Heat a crystal to 1400 K and a few of its atomic sites fall empty. Cool it quickly to 900 K and those gaps are trapped, far more of them than belong at that temperature. An atom moves by hopping into a gap beside it, and the gaps themselves wander until they reach a surface and vanish. Here is how far a marked atom in the middle of a slab half a millimetre thick typically shifts, calculated for two invented crystals. They differ only in $H_m$, the energy barrier for one hop.

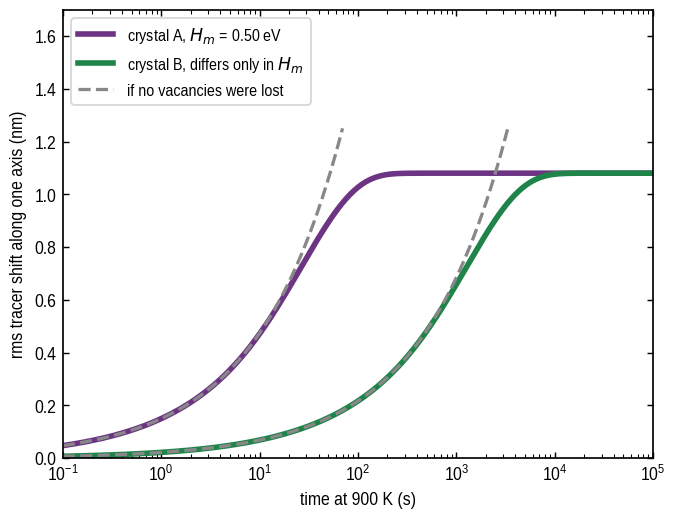

Slide the purple curve to the right and it lands on the green one. Both even peel away from their dashed lines at the same height, where the loss of gaps begins to tell. It's one film played at two speeds: a higher barrier slows every hop by the same factor, whether the hop moves the marked atom or carries a gap towards the surface. So both films end on the same frame. The final height says nothing about the barrier, because easier hopping also means that the gaps escape sooner.

The barrier is written in the timing, and you can read crystal B's from it. The hopping rate is proportional to $e^{-H_m/kT}$, where $kT$, the thermal energy scale, is 0.078 eV at 900 K. To make hopping ten times slower, the barrier must therefore rise by

$$kT\ln 10 \approx 0.18\ \text{eV}.$$

Lay a ruler across the figure at 0.6 nm and measure the gap between the solid curves in powers of ten of time. Multiply by 0.18 eV and add crystal A's 0.50 eV.

Your ruler needn't be perfect. An error of a tenth of a power of ten changes the answer by only about 0.02 eV, while the time itself would be off by a quarter. A barrier that is hard to guess from how far atoms go is easy to get from when they go there.